The 2p → 1s line of a one-electron ion has two fine-structure components. Here their energies come from the Dirac equation for a point nucleus, their strengths are fixed at 1:2, and the profiles in (a) include only thermal Doppler broadening.

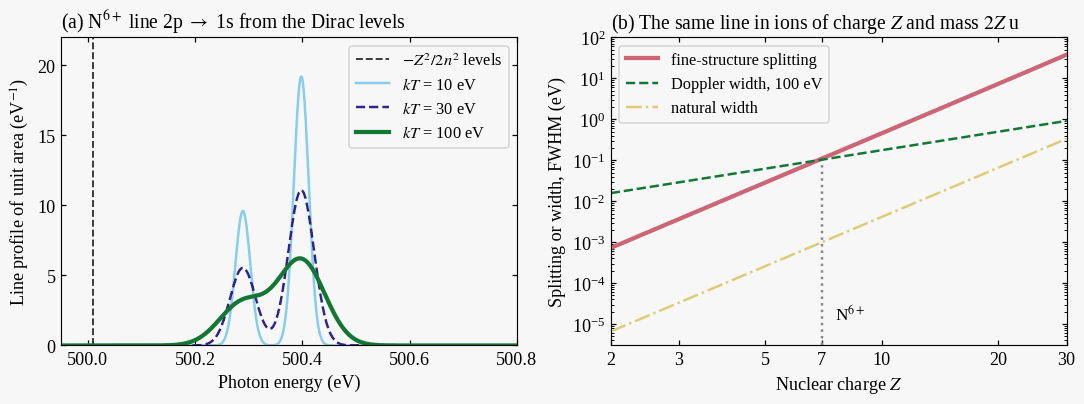

**Exercise.** A plasma of Ca$^{19+}$ ions ($Z=20$, mass 40 u) emits this line with the shape of the thick green curve in (a), apart from a stretched energy scale. Estimate the ion temperature $kT$. Does the natural width spoil the match?

**Solution.** With the strengths fixed, the shape depends on the ratio of splitting to Doppler width. The green curve, a peak with a shoulder, belongs to $Z=7$ at 100 eV. In (b) the solid and dashed lines nearly meet there, so the ratio is about 1.

At $Z=20$ the same lines give about 7 eV and 0.5 eV, a ratio of 14. The Doppler width must therefore grow 14-fold. It varies as $\sqrt{kT}$, so

$$kT\approx 100\ \text{eV}\times14^2\approx 20\ \text{keV}.$$

The natural width, just under 0.1 eV, is negligible beside the required 7 eV.

The slopes explain the large factor. The splitting grows nearly as $Z^4$, the Doppler width as $Z^{3/2}$ at fixed temperature. Keeping the shape thus requires $kT\propto Z^5$: $(20/7)^5\approx190$, or 19 keV.